# Surface pH in a buffered alloy bath with hydrogen evolution

**Conventions and premises.** The coordinate $x$ runs from the cathode surface ($x=0$) through a stagnant layer to the well-mixed bath ($x=d$). Subscripts s and b mark these two ends. The hydrogen partial current density $i_H$ is counted positive for cathodic current. The proton concentration is $h$, and $\mathrm{pH}=-\log_{10}(h/c^\circ)$ with $c^\circ=1$ mol/L, that is 1000 mol/m³; activity coefficients are set to one. The buffer is a monoprotic pair HB/B with total concentration $C_B$ and one diffusivity $D_B$ for both forms.

The model rests on these premises:

- Transport is steady, one-dimensional and purely diffusive, with migration neglected.
- Acid–base reactions are at equilibrium throughout the layer.
- The buffer is neither deposited nor lost at the cathode.
- The metal ions bind neither OH⁻ nor B and release no protons, so metal deposition leaves the acid–base balance unchanged.

## Problem 1. The conserved flux

Two reactions run inside the layer: HB ⇌ H⁺ + B and H₂O ⇌ H⁺ + OH⁻. Find a combination of concentrations whose flux is the same at every $x$, and express this flux by $i_H$. Show also that the total buffer concentration is uniform.

### Solution

Let $r_1$ and $r_2$ be the net forward rates per volume of the two reactions. Write $a=[\mathrm{HB}]$, $b=[\mathrm{B}]$ and $w=[\mathrm{OH^-}]$. The steady balances are

$$D_H h''+r_1+r_2=0,\qquad D_B a''-r_1=0,$$

$$D_B b''+r_1=0,\qquad D_{OH}w''+r_2=0.$$

Add the first two balances and subtract the last. Both rates cancel:

$$\frac{d}{dx}\left(D_H h'+D_B a'-D_{OH}w'\right)=0 .$$

The bracket is therefore constant. It is the flux of net acidity, $h+a-w$, towards the cathode, because a concentration that rises with $x$ drives diffusion towards $x=0$.

At the cathode, hydrogen can form by three routes, written here per electron:

- H⁺ + e⁻ → ½ H₂ removes one H⁺.
- HB + e⁻ → ½ H₂ + B removes one HB.
- H₂O + e⁻ → ½ H₂ + OH⁻ adds one OH⁻.

Each route lowers the net acidity by one unit per electron. The flux must replace this loss, whatever the mix of routes:

$$D_H h'+D_B a'-D_{OH}w'=\frac{i_H}{F}. \tag{1}$$

For the buffer, adding the balances of HB and B gives $D_B(a+b)''=0$, so $a+b$ is linear in $x$. None of the three routes changes the total amount of buffer, so the slope of $a+b$ at $x=0$ is zero. Hence $a+b=C_B$ at every $x$.

## Problem 2. The equation for the surface concentration

Use the equilibria $K=hb/a$ and $K_w=hw$ to turn equation (1) into an equation for $h_s$.

### Solution

Equation (1) has a constant right-hand side. Integrating from $x=0$ to $x=d$ gives

$$\frac{i_H d}{F}=D_H(h_b-h_s)+D_B(a_b-a_s)-D_{OH}(w_b-w_s).$$

With $a+b=C_B$, the first equilibrium gives

$$a=C_B\frac{h}{K+h}=C_B\left(1-\frac{K}{K+h}\right).$$

The constant part drops out of the difference:

$$a_b-a_s=C_B\left(\frac{K}{K+h_s}-\frac{K}{K+h_b}\right).$$

The second equilibrium gives $w=K_w/h$, so that $-(w_b-w_s)=K_w(1/h_s-1/h_b)$. Insertion yields the result:

$$\boxed{\frac{i_H d}{F}=D_H(h_b-h_s)+D_{OH}K_w\left(\frac1{h_s}-\frac1{h_b}\right)+D_BC_B\left(\frac{K}{K+h_s}-\frac{K}{K+h_b}\right)} \tag{2}$$

The three terms are the supply of free protons from the bath, the removal of hydroxide into the bath, and the proton supply carried by HB. In the third term HB diffuses inwards, gives up its proton, and returns as B.

## Problem 3. One root, and its sensitivity to current

Show that equation (2) has exactly one positive root for each $i_H\ge0$. Then find how fast the current must rise to raise the surface pH, and the surface pH at which the buffer resists this rise most strongly.

### Solution

Call the right-hand side of (2) $G(h_s)$. Its derivative is

$$\frac{dG}{dh_s}=-\left[D_H+\frac{D_{OH}K_w}{h_s^2}+\frac{D_BC_BK}{(K+h_s)^2}\right]<0 .$$

So $G$ falls steadily as $h_s$ grows. It is zero at $h_s=h_b$ and grows without bound as $h_s\to0$, because of the hydroxide term. Each value $i_Hd/F\ge0$ is therefore reached once, at some $h_s\le h_b$. Hydrogen evolution can raise the surface pH above the bath pH but cannot lower it.

From $h_s=c^\circ10^{-\mathrm{pH_s}}$ follows $dh_s/d\mathrm{pH_s}=-h_s\ln10$. The chain rule then gives

$$\frac{di_H}{d\mathrm{pH_s}}=\frac{F\ln10}{d}\left[D_Hh_s+\frac{D_{OH}K_w}{h_s}+D_BC_B\frac{Kh_s}{(K+h_s)^2}\right]. \tag{3}$$

A large value means that much extra current is needed for a given pH rise. In the buffer term put $t=h_s/K$, which turns the fraction into $t/(1+t)^2$. Since $(1+t)^2-4t=(1-t)^2\ge0$, this fraction is at most 1/4, and it reaches 1/4 at $t=1$. The buffer term is thus largest when the surface pH equals $\mathrm{p}K=-\log_{10}(K/c^\circ)$. What counts is the pH at the surface, not the pH in the bath.

## Problem 4. Two closed forms that bound the surface pH

Solve equation (2) (a) without buffer and (b) with the buffer term alone. Show that for $i_H>0$ both results are upper bounds on the surface pH of the full equation.

### Solution

**(a) No buffer.** Set $C_B=0$ and define

$$q=\frac{i_Hd}{F}-D_Hh_b+\frac{D_{OH}K_w}{h_b}.$$

Multiplying (2) by $h_s$ gives $D_Hh_s^2+qh_s-D_{OH}K_w=0$. The product of its roots is negative, so one root is positive:

$$h_s^{(a)}=\frac{2D_{OH}K_w}{q+\sqrt{q^2+4D_HD_{OH}K_w}}. \tag{4}$$

**(b) Buffer term alone.** Define the current density $i_B=FD_BC_B/d$ and the fraction of buffer present as B,

$$\varphi_b=\frac{K}{K+h_b},\qquad \varphi_s=\frac{K}{K+h_s}.$$

The buffer term alone then requires $\varphi_s=\varphi_b+i_H/i_B$. Solving for $h_s$ gives $h_s=K(1-\varphi_s)/\varphi_s$, or

$$\mathrm{pH}_s^{(b)}=\mathrm{p}K+\log_{10}\frac{\varphi_s}{1-\varphi_s},\qquad \varphi_s=\varphi_b+\frac{i_H}{i_B}<1. \tag{5}$$

The condition $\varphi_s<1$ limits this form to $i_H<i_B(1-\varphi_b)$.

**Bounds.** For $i_H>0$ the full root has $h_s<h_b$, and every term of (2) is then positive. At the full root, the terms kept in (a) or in (b) therefore sum to less than $i_Hd/F$. These kept terms fall as $h_s$ grows, so they reach $i_Hd/F$ at a smaller $h_s$, which means a higher pH. The full surface pH lies below both estimates, and the lower estimate is the sharper bound.

## Problem 5. Surface pH of a model Zn–Ni bath

A model Zn–Ni bath at pH 5 contains an ammonium buffer, with HB = NH₄⁺ and B = NH₃, at a total concentration of 1000 mol/m³. The total cathodic current density is 20 mA/cm², and 5 % of it evolves hydrogen. The stagnant layer is 50 µm thick. The remaining parameters are assumed values of the model:

| Assumed parameter | Value |
|---|---|
| $\mathrm{p}K$ of the buffer | 9.2 |
| $\mathrm{p}K_w=-\log_{10}(K_w/c^{\circ2})$ | 14 |
| $D_H$ | 9 × 10⁻⁹ m²/s |
| $D_{OH}$ | 5 × 10⁻⁹ m²/s |
| $D_B$ | 2 × 10⁻⁹ m²/s |

Find the surface pH, the carriers of the acidity flux, and the surface pH without buffer.

### Solution

**Required flux.** The hydrogen current density is $i_H=$ 1 mA/cm². The left-hand side of (2) is $i_Hd/F=$ 5.18 × 10⁻⁹ mol/(m s).

**Estimate.** The buffer current density is $i_B=$ 386 mA/cm², and the bath fraction is $\varphi_b=$ 6.31 × 10⁻⁵. This gives $\varphi_s=$ 0.00265, and equation (5) yields a surface pH of at most 6.625.

**Full equation.** Put $y=\mathrm{pH_s}$ and divide (2) by $i_Hd/F$:

$$g_H\left(10^{-\mathrm{pH_b}}-10^{-y}\right)+g_{OH}\left(10^{y}-10^{\mathrm{pH_b}}\right)+g_B\left(\frac1{1+10^{\mathrm{p}K-y}}-\frac1{1+10^{\mathrm{p}K-\mathrm{pH_b}}}\right)=1,$$

$$g_H=\frac{FD_Hc^\circ}{i_Hd},\qquad g_{OH}=\frac{FD_{OH}K_w}{i_Hd\,c^\circ},\qquad g_B=\frac{FD_BC_B}{i_Hd}.$$

The coefficients are $g_H=$ 1740, $g_{OH}=$ 9.65 × 10⁻¹² and $g_B=$ 386. By Problem 3 there is one root, found numerically:

**Surface pH = 6.62**, against 5 in the bath.

The estimate (5) exceeds this root by 0.0073 pH units.

**Carriers.** Each term of (2), divided by $i_Hd/F$, gives a share of the acidity flux:

| Carrier | Share |
|---|---|
| Free H⁺ from the bath | 1.69 % |
| OH⁻ into the bath | 0.00391 % |
| NH₄⁺/NH₃ pair | 98.3 % |

The buffer pair carries most of the flux. The NH₃ concentration at the surface is $C_B\varphi_s=$ 2.61 mol/m³, with $\varphi_s$ taken at the full root. A small conversion of the buffer thus suffices to carry the flux.

**Without buffer.** Equation (4) gives a surface pH of 11.01 at the same hydrogen current. In this model the buffer lowers the surface pH by 4.39 units.

## Problem 6. Current and buffer limits of the same bath

For the bath of Problem 5, find (a) the hydrogen current densities that bring the surface to pH 6, 7 and 8, (b) the sensitivity of the surface pH at the working point, and (c) the smallest buffer concentration that keeps the surface pH at or below 7.

### Solution

**(a) Current for a chosen surface pH.** With $h_s$ prescribed, equation (2) gives $i_H$ directly. Multiplying each term by $F/d$ gives its contribution, in mA/cm²:

| Surface pH | H⁺ term | OH⁻ term | Buffer term | $i_H$ |
|---|---|---|---|---|
| 6 | 0.0156 | 8.68 × 10⁻⁶ | 0.219 | 0.235 |
| 7 | 0.0172 | 9.55 × 10⁻⁵ | 2.40 | 2.41 |
| 8 | 0.0173 | 9.64 × 10⁻⁴ | 22.9 | 22.9 |

The current needed for pH 8 exceeds the total current density of 20 mA/cm². At this total current the model surface therefore stays below pH 8 for any hydrogen share.

The surface pH rises with the hydrogen share in every bath, and more buffer shifts the rise to larger shares; without buffer, the surface turns strongly alkaline already at a small share. The curves show the surface pH from equation (2) for several buffer concentrations $C_B$, at a fixed total current density of 20 mA/cm², a bath pH of 5 and a layer thickness of 50 µm.

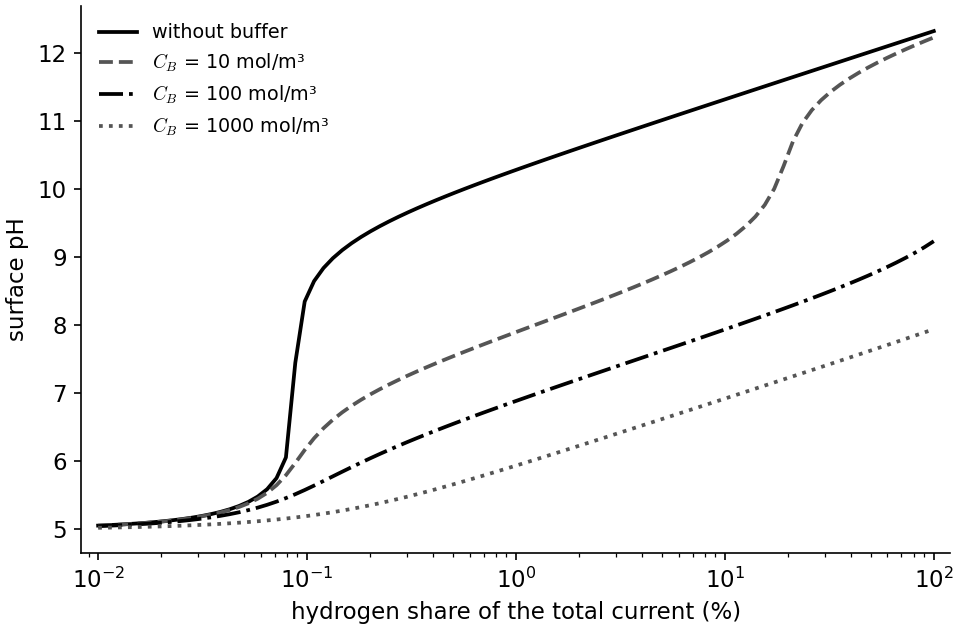

**(b) Sensitivity.** At the root of Problem 5, equation (3) gives $di_H/d\mathrm{pH_s}=$ 2.31 mA/cm² per pH unit. Its reciprocal is the local sensitivity, 0.432 pH units per mA/cm² of hydrogen current.

**(c) Buffer requirement.** Let $h_L$ be the proton concentration at the limiting pH. Solving (2) for $C_B$ at $h_s=h_L$ gives

$$C_{\min}=\frac{i_Hd/F-D_H(h_b-h_L)-D_{OH}K_w(1/h_L-1/h_b)}{D_B\left[K/(K+h_L)-K/(K+h_b)\right]}.$$

For the hydrogen current of Problem 5 this is **410 mol/m³**. For $h_s<h_b$ the right-hand side of (2) rises with $C_B$ and falls with $h_s$. More buffer at fixed current therefore raises $h_s$ and lowers the surface pH, which makes $C_{\min}$ the smallest sufficient concentration. The bath contains 1000 mol/m³ and meets the limit.